# Spontaneous deformation under spin projection and the PUHF kink

## Statement

**Conventions.** Two electrons occupy the space of two real orthonormal orbitals $g$ and $u$; the labels imply no inversion symmetry. Any further electrons form a frozen closed-shell core, which enters the one-electron operator $h$ and an additive constant. This constant, which includes the nuclear repulsion, is dropped. The Hamiltonian is spin-free and depends smoothly on the bond length $R$. In charge-cloud notation $J_{ij}=(ii|jj)$ and $K\equiv K_{gu}=(gu|gu)$. The integral $K$ is the repulsion of the density $gu$ with itself and is taken to be positive.

The restricted Hartree–Fock (RHF) state is $|g\bar g|$, where a bar marks spin down. The pair is split by an angle $\theta$, with $|\theta|<\pi/2$:

$$a_\pm=g\cos\theta\pm u\sin\theta,\qquad \Phi=|a_+\bar a_-| .$$

Unrestricted Hartree–Fock (UHF) minimises the energy of $\Phi$ over $\theta$ and over rotations of $g$ and $u$ into each other. Projected UHF (PUHF) takes the singlet part of that minimiser. Variation after projection (VAP) minimises the energy of the singlet part itself.

**Result A.** The singlet part of $\Phi$ is proportional to $|g\bar g|-\tan^2\theta\,|u\bar u|$. With RHF orbitals its energy is

$$E_P-E_{\rm RHF}=-2{}K\theta^2+O(\theta^4),$$

so RHF is not a VAP minimum at any bond length.

**Result B.** Let RHF have positive curvature against the rotation of $g$ into $u$. Write the energy of $\Phi$, minimised over this rotation at fixed $y=\sin^2\theta$, as $E_{\rm RHF}+2\lambda y+\tilde Qy^2+O(y^3)$. Suppose that $\lambda=-\sigma x+O(x^2)$, with $x=R-R_c$ and $\sigma>0$, and that $\tilde Q>0$ at the instability point $R_c$. On the UHF branch that joins RHF,

$$\theta^2=\frac{\sigma x}{\tilde Q}+O(x^2)\qquad(x>0),$$

$$\left[\frac{dE_{\rm UHF}}{dR}\right]=0,\qquad\left[\frac{d^2E_{\rm UHF}}{dR^2}\right]=-\frac{2\sigma^2}{\tilde Q},\qquad\left[\frac{dE_{\rm PUHF}}{dR}\right]=-\frac{2\sigma K}{\tilde Q}.$$

A bracket denotes the limit from above $R_c$ minus the limit from below, and the coefficients are taken at $R_c$.

## Problem 1. The projected pair

*Resolve $\Phi$ into spin eigenstates.*

**Solution.** A determinant is linear in each orbital, so

$$\Phi=\cos^2\theta\,|g\bar g|-\sin^2\theta\,|u\bar u|+\sqrt{2}\sin\theta\cos\theta\;T,\qquad T=\frac{|u\bar g|-|g\bar u|}{\sqrt{2}}. \tag{1}$$

Written out, $T=\tfrac{1}{2}(ug-gu)(\uparrow\downarrow+\downarrow\uparrow)$, which is a normalised triplet. The two closed-shell determinants are singlets. Projection removes $T$, and division by $\cos^2\theta$ leaves

$$\Psi=|g\bar g|-t\,|u\bar u|,\qquad t=\tan^2\theta .$$

## Problem 2. Spontaneous deformation

*Find the energy of $\Psi$, prove Result A, and minimise over $\theta$ at fixed $g$ and $u$.*

**Solution.** By the Slater–Condon rules the two determinants have energies $E_g=2h_{gg}+J_{gg}$ and $E_u=2h_{uu}+J_{uu}$, and their coupling is $K$. With $\Delta=E_u-E_g$,

$$E_P=E_g+\frac{\Delta t^2-2tK}{1+t^2}. \tag{2}$$

Inserting $t=\theta^2+\tfrac{2}{3}\theta^4+O(\theta^6)$ gives

$$E_P-E_g=-2{}K\theta^2+\left(\Delta-\tfrac{4}{3}K\right)\theta^4+O(\theta^6).$$

For RHF orbitals $E_g=E_{\rm RHF}$. Since $K>0$, the point $\theta=0$ is a local maximum along $\theta$ whatever the value of $\Delta$. This proves Result A.

The derivative of (2) with respect to $t$ is $2(Kt^2+\Delta t-K)/(1+t^2)^2$. Its positive zero is the minimum:

$$t_*=\frac{\sqrt{\Delta^2/4+K^2}-\Delta/2}{K},\qquad E_P(t_*)=E_g+\frac\Delta2-\sqrt{\frac{\Delta^2}4+K^2}.$$

## Problem 3. The unprojected energy

*Show that the energy of $\Phi$ is quadratic in $y=\sin^2\theta$.*

**Solution.** The triplet has energy $E_T=h_{gg}+h_{uu}+J_{gu}-K$ and does not couple to singlets. Equation (1) therefore gives

$$E_U=(1-y)^2E_g+y^2E_u+2y(1-y)(E_T-K).$$

Collecting powers of $y$,

$$E_U=E_g+2\lambda y+Qy^2, \tag{3}$$

$$\lambda=E_T-E_g-K,\qquad Q=J_{gg}+J_{uu}-2J_{gu}+4{}K .$$

At order $\theta^2$ the gain $-2{}K\theta^2$ competes with the triplet term $2(E_T-E_g)\theta^2$. The unprojected determinant is thus unstable when $E_T-E_g<K$. Projection deletes the triplet term and with it the threshold.

## Problem 4. Curvature jump and kink

*Prove Result B, allowing the orbitals to relax.*

**Solution.** Rotate $g\to g\cos\varphi+u\sin\varphi$ and $u\to u\cos\varphi-g\sin\varphi$, with $\varphi=0$ at the RHF solution for each $R$. The angles $\varphi\pm\theta$ then describe any two real orbitals of the space. The coefficients in (3) become

$$E_g(\varphi)=E_{\rm RHF}+\tfrac{1}{2}\kappa\varphi^2+O(\varphi^3),\qquad\lambda(\varphi)=\lambda+\lambda_\varphi\varphi+O(\varphi^2),$$

where $\kappa>0$ by assumption. Minimising at fixed $y$ gives $\varphi=-2\lambda_\varphi y/\kappa+O(y^2)$, and hence

$$E_U=E_{\rm RHF}+2\lambda y+\tilde Qy^2+O(y^3),\qquad\tilde Q=Q-\frac{2\lambda_\varphi^2}{\kappa}. \tag{4}$$

Just below $R_c$ we have $\lambda>0$. As $y$ cannot be negative, the local minimum is $y=0$, and UHF and PUHF both coincide with RHF.

Just above $R_c$ the minimum lies at $y=-\lambda/\tilde Q+O(\lambda^2)$. The quantities $y$, $t$ and $\theta^2$ agree to first order, so each equals $\sigma x/\tilde Q+O(x^2)$. Equation (4) yields

$$E_{\rm UHF}-E_{\rm RHF}=-\frac{\sigma^2}{\tilde Q}\,x^2+O(x^3).$$

In (2), the rotation $\varphi=O(x)$ changes $E_g$ by $O(x^2)$, while the term $-2tK$ is of first order:

$$E_{\rm PUHF}-E_{\rm RHF}=-\frac{2\sigma K}{\tilde Q}\,x+O(x^2).$$

The RHF energy is smooth at $R_c$ by the implicit function theorem, because $\kappa>0$. Differentiating the last two equations gives the three brackets of Result B.

## Problem 5. A polar two-site bond

*Take orthonormal site orbitals $A$ and $B$ with $h_{AA}=-\delta/2$, $h_{BB}=\delta/2$ and $h_{AB}=-\beta$, where $\beta=\beta_0e^{-(R-R_0)/\ell}$ and $\beta_0,\ell>0$. Let $(AA|AA)=(BB|BB)=U$, set all other two-electron integrals to zero, and let $0<\delta<U$. Find $R_c$, the coefficients of Result B and the UHF solution.*

**Solution.** Put $g=A\cos(\chi/2)+B\sin(\chi/2)$ and $u=B\cos(\chi/2)-A\sin(\chi/2)$, so that a rotation by $\varphi$ adds $2\varphi$ to $\chi$. Abbreviate $c=\cos\chi$, $s=\sin\chi$, $m=\cos2\theta=1-2y$ and $w=\delta c+2\beta s$.

The one-electron energies of $a_\pm$ add up to $-mw$. Their repulsion is $\tfrac{1}{2}U[1+\cos(\chi+2\theta)\cos(\chi-2\theta)]$. Therefore

$$E_U=-mw+\tfrac{1}{2}U(m^2+c^2). \tag{5}$$

Comparison with (3), and direct evaluation of $K$ and $\Delta$, give

$$E_g=-w+\tfrac{1}{2}U(1+c^2),\quad\lambda=w-U,\quad Q=2U,\quad K=\tfrac{1}{2}Us^2,\quad\Delta=2w .$$

The RHF condition $\partial_\chi E_g=0$ reads

$$\delta s-2\beta c=Usc. \tag{6}$$

It has one root in $0<\chi<\pi/2$, because $\delta/c-2\beta/s$ rises monotonically from $-\infty$ to $\infty$ there. Combining (6) with the instability condition $w=U$ gives

$$\delta=Uc(2-c^2),\qquad\beta_c=\tfrac{1}{2}Us^3,\qquad R_c=R_0+\ell\ln\frac{\beta_0}{\beta_c}. \tag{7}$$

The function $c(2-c^2)$ rises from 0 to a maximum at $c^2=2/3$ and then falls to 1 at $c=1$. For $\delta<U$ there is thus one root, and it has $c^2<2/3$.

At this point $\partial_\chi^2E_g=2Us^2$ and $\partial_\chi w=-Usc$, so $\kappa=8Us^2$ and $\lambda_\varphi=-2Usc$. Differentiating (6) gives $d\chi/d\beta=c/(Us^2)$, so that $d\lambda/d\beta=(2-3c^2)/s$ along the RHF solution. With $d\beta/dR=-\beta/\ell$,

$$\tilde Q=U(2-c^2),\qquad\sigma=\frac{Us^2(2-3c^2)}{2\ell}. \tag{8}$$

Both are positive, so the premises of Result B hold.

Beyond $R_c$, minimising (5) over $m$ leaves $(U^2c^2-w^2)/2U$, which is linear in $\cos2\chi$ and $\sin2\chi$. Its minimum gives the UHF solution:

$$\chi=\frac{\pi}{2}-\frac{1}{2}\arctan\frac{4\beta\delta}{U^2+4\beta^2-\delta^2},\qquad\cos2\theta=\frac wU. \tag{9}$$

## Problem 6. Smoothness of VAP

*Show that the VAP energy of this model is smooth in $R$.*

**Solution.** In the singlet basis $AA$, $(AB+BA)/\sqrt2$, $BB$ the Hamiltonian is

$$\begin{pmatrix}U-\delta&-\sqrt2\beta&0\\-\sqrt2\beta&0&-\sqrt2\beta\\0&-\sqrt2\beta&U+\delta\end{pmatrix}. \tag{10}$$

Its lowest eigenvalue $E$ is negative, since the middle state has energy zero and couples to the others. Write the spatial ground state as $\sum_{ij}C_{ij}\,i(1)j(2)$ with $C$ real and symmetric. The eigenvalue equations are

$$C_{AA}=\frac{2\beta C_{AB}}{U-\delta-E},\qquad C_{BB}=\frac{2\beta C_{AB}}{U+\delta-E},\qquad EC_{AB}=-\beta(C_{AA}+C_{BB}).$$

They imply $C_{AA}C_{BB}/C_{AB}^2=-E/(U-E)<1$, so $\det C<0$. Diagonalising $C$ then gives two eigenvalues of opposite sign, which is the form $\Psi$ of Problem 1. Hence $E_{\rm VAP}=E$. A symmetric tridiagonal matrix with nonzero off-diagonal elements has simple eigenvalues, so $E_{\rm VAP}$ is smooth.

## Problem 7. The LiH bond stretch

*Model LiH as a frozen lithium core and one valence pair, with $A$ on hydrogen and $B$ on lithium. Use the assumed parameters $U$ = 6 eV, $\delta$ = 4 eV, $\beta_0$ = 4 eV, $R_0$ = 1.6 Å and $\ell$ = 1.5 Å. Locate the kink and compare the energies. All results are those of this model.*

**Solution.** Equation (7) gives $c$ = 0.356, $\beta_c$ = 2.45 eV and $R_c$ = 2.34 Å. At that point $K$ = 2.62 eV, and (8) gives $\tilde Q$ = 11.2 eV and $\sigma$ = 2.83 eV/Å.

By Result B, $\theta^2$ starts to grow at the rate 0.252 Å⁻¹, with $\theta$ in radians. The UHF curve keeps a continuous slope, and its curvature jumps by −1.42 eV/Å². The slope of the PUHF curve jumps by −1.32 eV/Å. Holding $g$ and $u$ at their RHF form would replace $\tilde Q$ by $2U$ and multiply both jumps by $1-c^2/2$ = 0.937.

The table gives energies in eV relative to RHF, whose orbital follows from (6). Beyond $R_c$, the UHF and PUHF entries are (5) and (2) evaluated at (9). The VAP entries come from (10).

| $R$ (Å) | UHF $\theta^2$ | UHF | PUHF | VAP |
|---|---|---|---|---|
| 2.0 | 0 | 0 | 0 | -0.517 |
| 2.34 ($R_c$) | 0 | 0 | 0 | -0.589 |
| 2.5 | 0.040 | -0.017 | -0.194 | -0.625 |
| 3.0 | 0.146 | -0.202 | -0.583 | -0.737 |
| 4.0 | 0.316 | -0.711 | -0.959 | -0.972 |

At the three distances beyond $R_c$ the order is $E_{\rm VAP}<E_{\rm PUHF}<E_{\rm UHF}<E_{\rm RHF}$. At $R_c$ itself VAP already lies 0.589 eV below RHF and passes through smoothly, while PUHF equals RHF up to that point and leaves it with a kink.

The PUHF curve breaks away from zero with a finite slope at $R_c$ and then approaches the smooth VAP curve, whereas the UHF curve leaves zero tangentially and stays above both. The three energies are plotted relative to RHF against the bond length, for the LiH model with $U$ = 6 eV, $\delta$ = 4 eV, $\beta_0$ = 4 eV, $R_0$ = 1.6 Å and $\ell$ = 1.5 Å. At $R$ = 4.0 Å, PUHF lies only 0.013 eV above VAP, while UHF is still 0.26 eV above it.

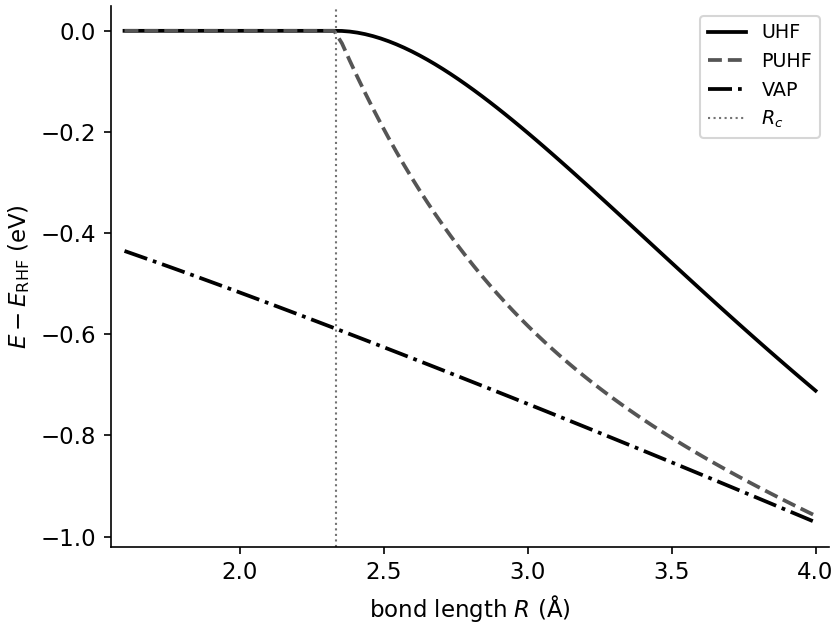

